## Optimum conversion in iodine transport of a monosulfide

A solid monosulfide MS is taken up by iodine vapour at one temperature and deposited at another through

$$\mathrm{MS(s)+I_2(g)\rightleftharpoons MI_2(g)+\tfrac{1}{2}\,S_2(g)} .$$

The amount deposited depends on how strongly the equilibrium pressure of MI₂ changes when the equilibrium constant $K$ changes. This appendix derives the conversion at which that change is greatest, the value of $K$ that belongs to it, and the consequences for the choice of temperature and iodine pressure.

### Premises and conventions

1. The gas is ideal and contains the species I₂, MI₂ and S₂ alone. Iodine atoms, other sulfur molecules and other iodides are excluded by this premise.
2. The solid is pure MS of fixed 1:1 composition. It is present at equilibrium and has unit activity.
3. All M and all S in the gas come from the solid, so the gas holds M and S atoms in the ratio 1:1. This is what is meant by a stoichiometric gas.
4. The total iodine is fixed. It is measured by $p_0$, the pressure that all the iodine in the gas would exert as I₂ at the temperature and volume considered. States at different $K$ are compared at the same $p_0$.
5. The standard pressure is $p^\circ$ = 1 bar, and $K$ is the dimensionless constant of the reaction as written, with one formula unit of MS and half a molecule of S₂.

### Reduction to one variable

Each molecule of I₂ and each molecule of MI₂ carries two iodine atoms. Conservation of iodine therefore reads

$$p(\mathrm{I_2})+p(\mathrm{MI_2})=p_0 .$$

Each MI₂ carries one M atom and each S₂ carries two S atoms. The 1:1 ratio of premise 3 gives

$$p(\mathrm{S_2})=\tfrac{1}{2}\,p(\mathrm{MI_2}) .$$

Define the conversion $x=p(\mathrm{MI_2})/p_0$, the fraction of the iodine bound as MI₂. The three partial pressures become

$$p(\mathrm{MI_2})=x\,p_0,\qquad p(\mathrm{I_2})=(1-x)\,p_0,\qquad p(\mathrm{S_2})=\tfrac{1}{2}\,x\,p_0,$$

with $0<x<1$. Their sum is the total pressure

$$P=p_0\left(1+\frac x2\right),$$

which exceeds $p_0$ because the reaction increases the number of gas molecules.

The law of mass action for an ideal gas and a solid of unit activity is

$$K=\frac{\left[p(\mathrm{MI_2})/p^\circ\right]\left[p(\mathrm{S_2})/p^\circ\right]^{1/2}}{p(\mathrm{I_2})/p^\circ}.$$

Inserting the partial pressures, one factor $p_0/p^\circ$ cancels between numerator and denominator, and the square root remains:

$$K=\sqrt{\frac{p_0}{p^\circ}}\;\kappa(x),\qquad \kappa(x)=\frac{x^{3/2}}{\sqrt2\,(1-x)} .$$

On $0<x<1$ the numerator of $\kappa$ rises with $x$ and the denominator falls. Hence $\kappa$ increases strictly, from 0 at $x\to0$ to infinity at $x\to1$. Every positive $K$ thus belongs to one conversion $x$, and $x$ is an increasing function of $K$.

### The response to a change of the equilibrium constant

Take the logarithm at fixed $p_0$:

$$\ln K=\tfrac{1}{2}\ln\frac{p_0}{2p^\circ}+\tfrac{3}{2}\ln x-\ln(1-x) .$$

Differentiation with respect to $x$ gives

$$\frac{d\ln K}{dx}=\frac{3}{2x}+\frac{1}{1-x}=\frac{3(1-x)+2x}{2x(1-x)}=\frac{3-x}{2x(1-x)} .$$

This derivative is positive on $0<x<1$, so it may be inverted. The dimensionless response is

$$s(x)\equiv\frac{dx}{d\ln K}=\frac{2x(1-x)}{3-x},$$

and the response of the pressure is

$$\frac{dp(\mathrm{MI_2})}{d\ln K}=p_0\,s(x) .$$

It vanishes at both ends of the interval. At $x\to0$ there is hardly any MI₂ whose pressure could change, and at $x\to1$ there is hardly any free iodine left to react. The greatest response lies between these ends and is distinct from the greatest conversion, which is approached as $K\to\infty$.

### Position of the maximum

The quotient rule gives

$$\frac{ds}{dx}=\frac{2\left[(1-2x)(3-x)+x(1-x)\right]}{(3-x)^2} .$$

The first product in the numerator is $3-7x+2x^2$, and the second is $x-x^2$. Their sum yields

$$\frac{ds}{dx}=\frac{2\,(x^2-6x+3)}{(3-x)^2} .$$

The zeros of the numerator are $3\pm\sqrt6$. The upper one exceeds 1 and is no conversion. The lower one is

$$x_*=3-\sqrt6 ,$$

which is 0.5505. The numerator is positive at $x=0$ and negative at $x=1$, so $ds/dx$ changes from positive to negative at $x_*$. The response therefore rises up to $x_*$ and falls beyond it, and takes its greatest value on the whole interval at $x_*$.

### Height of the maximum and the equilibrium constant there

At the optimum, $1-x_*=\sqrt6-2$ and $3-x_*=\sqrt6$. With $2(3-\sqrt6)=\sqrt6\,(\sqrt6-2)$ it follows that

$$s_*=\frac{2(3-\sqrt6)(\sqrt6-2)}{\sqrt6}=(\sqrt6-2)^2 ,$$

which is 0.2020.

For the equilibrium constant, use $1/(\sqrt6-2)=(\sqrt6+2)/2$ and the product $(3-\sqrt6)(\sqrt6+2)=\sqrt6$. Then

$$\kappa_*=\frac{(3-\sqrt6)^{3/2}(\sqrt6+2)}{2\sqrt2}=\frac{\sqrt6\,\sqrt{3-\sqrt6}}{2\sqrt2}=\frac{\sqrt3}{2}\sqrt{3-\sqrt6} ,$$

which is 0.6426. The result is

$$\boxed{\;p(\mathrm{MI_2})=(3-\sqrt6)\,p_0,\qquad K_*=\frac{\sqrt3}{2}\sqrt{3-\sqrt6}\;\sqrt{\frac{p_0}{p^\circ}}\;}$$

The optimum conversion does not depend on $p_0$, while the equilibrium constant that produces it grows as the square root of $p_0$.

The conversion $x$ climbs most steeply at $\kappa_*$, where the response $s$ has its peak, and continues towards 1 while the response falls back towards zero. Both are plotted against $\kappa=K\sqrt{p^\circ/p_0}$ on a logarithmic scale, so the same two curves hold for every fixed $p_0$.

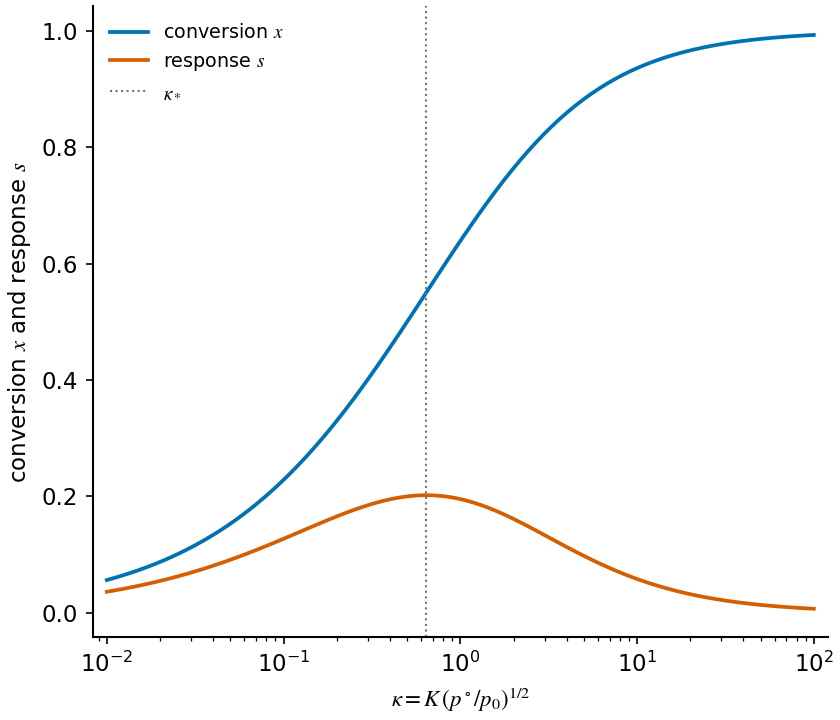

### Shape of the maximum

Let $u=\ln(K/K_*)$. Since $d/du=s\,d/dx$, the second derivative of the response is

$$\frac{d^2s}{du^2}=s\left(\frac{ds}{dx}\right)^2+s^2\frac{d^2s}{dx^2} .$$

At $x_*$ the first term vanishes. In the second, only the derivative of the factor $x^2-6x+3$ contributes, because that factor itself is zero there:

$$\left.\frac{d^2s}{dx^2}\right|_{x_*}=\frac{2(2x_*-6)}{(3-x_*)^2}=-\frac{4}{3-x_*}=-\frac{4}{\sqrt6} .$$

The Taylor expansion about the optimum is therefore

$$s=s_*\left[1-s_*\frac{2}{\sqrt6}\,u^2+O(u^3)\right] .$$

The coefficient of $-u^2$ in the bracket is 0.165. A small error in $\ln K$ thus lowers the response in second order.

### Two temperatures

Let a hot and a cold zone have equilibrium constants $K_h>K_c$ at the same $p_0$. Integration of the response gives

$$p_h(\mathrm{MI_2})-p_c(\mathrm{MI_2})=p_0\int_{\ln K_c}^{\ln K_h}s\;d\ln K .$$

The integrand reaches $s_*$ at no more than one point of the interval and is smaller elsewhere. It follows that

$$p_h(\mathrm{MI_2})-p_c(\mathrm{MI_2})<(\sqrt6-2)^2\,p_0\,\ln\frac{K_h}{K_c} .$$

The pressure difference also measures the deposit. Consider a portion of gas with $n_0=n(\mathrm{I_2})+n(\mathrm{MI_2})$. It holds $x_hn_0$ of MI₂ after equilibration in the hot zone and $x_cn_0$ after equilibration in the cold zone, where its volume is adjusted to keep $p_0$. Conservation of M then requires a deposit

$$n(\mathrm{MS})=n_0\,(x_h-x_c) .$$

The deposit removes M and S in equal numbers, so the gas remains stoichiometric.

### Choice of temperature and of iodine pressure

Let the standard reaction enthalpy $\Delta H^\circ>0$ and entropy $\Delta S^\circ$ be independent of temperature. Then

$$\ln K=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT},\qquad \frac{dp(\mathrm{MI_2})}{d(1/T)}=-\frac{\Delta H^\circ}{R}\,p_0\,s(x) .$$

The prefactor is constant, so the magnitude of the slope against $1/T$ is greatest at the same conversion $x_*$. Setting $K=K_*$ and solving for the temperature gives

$$T_*=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln K_*},$$

provided that the denominator is positive. A larger $p_0$ raises $K_*$, reduces the denominator and so raises $T_*$.

The slope against $T$ itself is $p_0\,s\,\Delta H^\circ/(RT^2)$. Above $T_*$ both $s$ and $1/T^2$ fall. At $T_*$ the factor $s$ is stationary while $1/T^2$ is falling. The maximum of this slope therefore lies below $T_*$.

If instead $K$ is given and $p_0$ is free, the response per unit of iodine, $s$, is greatest when $K=K_*$, that is at

$$\frac{p_0}{p^\circ}=\frac{K^2}{\kappa_*^2}=K^2\frac{4}{3(3-\sqrt6)}=K^2\frac{4(3+\sqrt6)}{9} .$$

The response in pressure units behaves differently. Elimination of $p_0$ with $p_0/p^\circ=K^2/\kappa^2$ gives

$$p_0\,s=p^\circ K^2\frac{4(1-x)^3}{x^2(3-x)} .$$

On $0<x<1$ the numerator falls with $x$ and the denominator rises. At fixed $K$ a larger $p_0$ means a smaller $\kappa$ and a smaller $x$, so the response in pressure units grows steadily with $p_0$. The optimum in $p_0$ concerns the use made of each unit of iodine.

### Numerical illustration

Take a model monosulfide with the stoichiometry of zinc sulfide, in iodine with $p_0$ = 1 bar. The reaction enthalpy is assumed to be 140 kJ/mol and the reaction entropy is assumed to be 115 J/(mol K), both independent of temperature. The results below are those of this model. The zones are at 1250 K and 1150 K, and 1200 K is the temperature midway.

For each temperature, $K$ follows from $\Delta H^\circ$ and $\Delta S^\circ$, and $x$ is the root of $x^{3/2}=\sqrt2\,\kappa\,(1-x)$ with $\kappa=K\sqrt{p^\circ/p_0}$. Pressures are in bar.

| $T$ / K | $K$ | $p(\mathrm{MI_2})$ | $p(\mathrm{I_2})$ | $p(\mathrm{S_2})$ | $s$ |
|---|---|---|---|---|---|
| 1150 | 0.445 | 0.477 | 0.523 | 0.238 | 0.198 |
| 1200 | 0.818 | 0.599 | 0.401 | 0.300 | 0.200 |
| 1250 | 1.43 | 0.707 | 0.293 | 0.353 | 0.181 |

The optimum requires $K_*$ = 0.643 and $p(\mathrm{MI_2})$ = 0.551 bar. The model reaches it at $T_*$ = 1180 K, which lies between the two zones. The total pressure there is 1.28 bar. At 1200 K the response is 99.0 percent of its maximum.

Between the zones $\ln K$ changes by 1.17. The bound on the pressure difference is accordingly 0.237 bar, and the difference obtained from the two equilibria is 0.230 bar, below the bound as required. Each mole of iodine, counted as I₂ and MI₂ together, that is equilibrated first in the hot zone and then in the cold zone deposits 0.230 mol of the model monosulfide.